# Barrier change and reaction-energy change as areas under gradients

Let $V_R(x)$ be a reactant diabat that rises, and $V_P(x)+\Delta$ a product diabat that falls, between the two minima. Both $V_R$ and $V_P$ are zero at their own minimum, so $\Delta$ is the reaction energy. Take the barrier as the bare crossing height, without electronic coupling or zero-point energy.

**Claim.** Shift the product curve rigidly from $\Delta_1$ to $\Delta_2>\Delta_1$, so that the crossing moves from $x_1$ to $x_2$, both between the minima. Let $p$ be the rise of the barrier and $q=\Delta_2-\Delta_1$. Then, for a shift of any such size,

$$\frac{p}{q}=\frac{A}{A+B},\qquad A=\int_{x_1}^{x_2}V_R'\,dx,\qquad B=\int_{x_1}^{x_2}|V_P'|\,dx .$$

**Proof.** Both crossings lie on the same reactant curve, so $p=V_R(x_2)-V_R(x_1)=A$. At each crossing $V_R(x_i)-V_P(x_i)=\Delta_i$. Subtracting the two conditions gives

$$q=\int_{x_1}^{x_2}(V_R'-V_P')\,dx=A+B,$$

since $V_P'<0$. $\square$

No expansion in $\Delta$ was made, so curvature of the diabats leaves no error term. The ratio $p/q$ is the Bell–Evans–Polanyi slope of the chord between the two reactions.

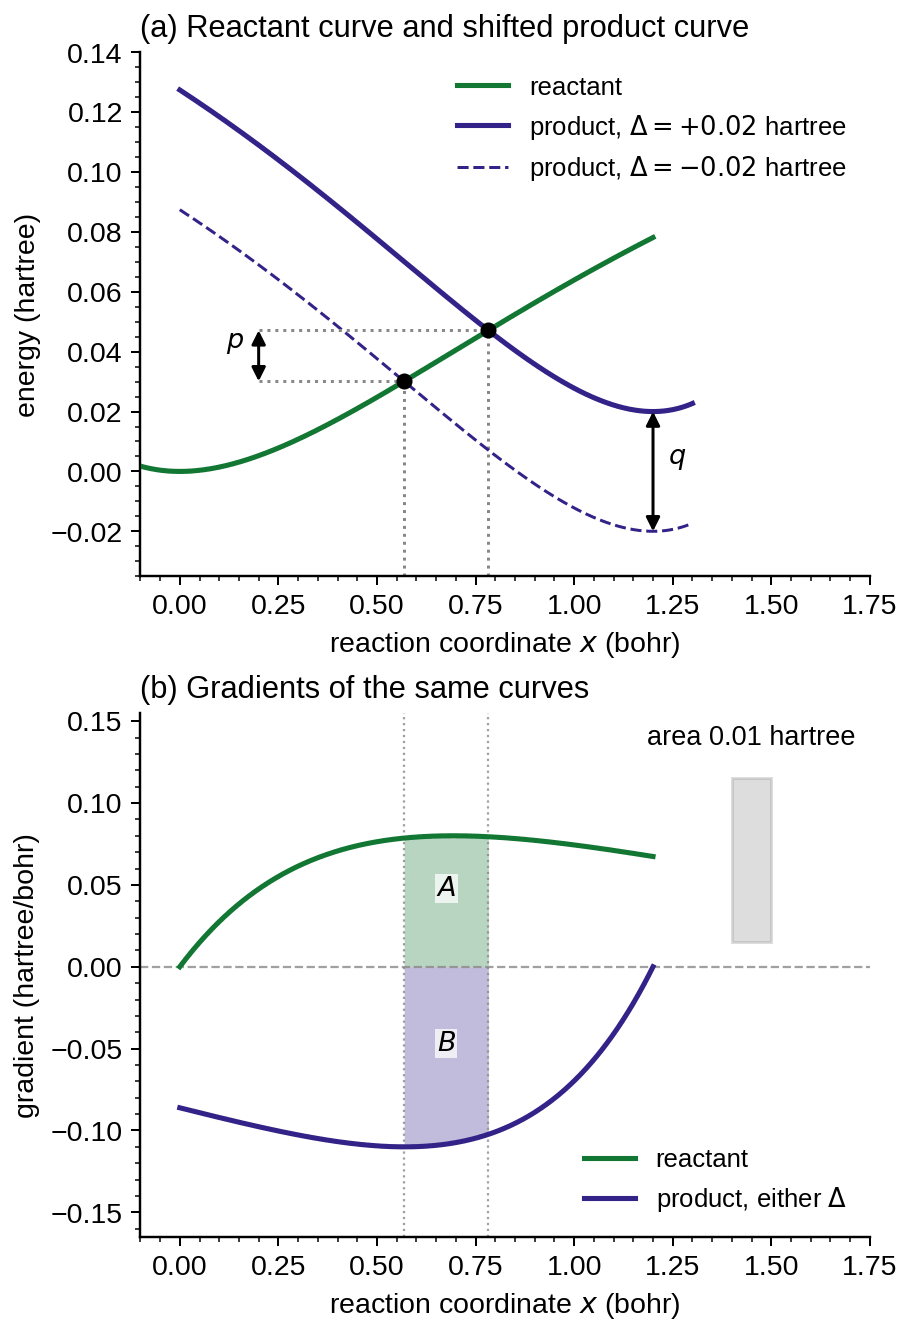

**Test.** The curves are a model pair of Morse functions with round parameters, not a particular molecule. Start with panel (b), where only gradients are plotted. The green area has a nearly flat top at 0.080 hartree/bohr. The lower edge of the violet area bends, with a mean depth of about 0.108 hartree/bohr. The areas share one width, which cancels:

$$\frac{A}{A+B}\approx\frac{0.080}{0.080+0.108}=0.43 .$$

Now measure the two arrows in panel (a), which are pure energy differences, and divide $p$ by $q$. The quotient agrees with 0.43 within reading error.

The absolute sizes can be tested too. With a width of 0.21 bohr, $A\approx0.21\times0.080=0.017$ hartree, or 1.7 of the grey rectangles. That should be the length of arrow $p$.

Area $B$ has its own meaning in panel (a). Since $B=q-p$, it is the amount by which the reverse barrier falls. To check this, measure the drop from each black dot to the minimum of its own product curve, then subtract the smaller drop from the larger. The result should be $0.21\times0.108\approx0.023$ hartree.

**Where the rigid shift enters.** Panel (b) needs only one product curve for both values of $\Delta$. If a substituent also changed the shape of $V_P$, that curve would split in two. With the reactant curve untouched, $p=A$ would survive, but $q=A+B$ would in general fail, and with it the bound $0<p/q<1$.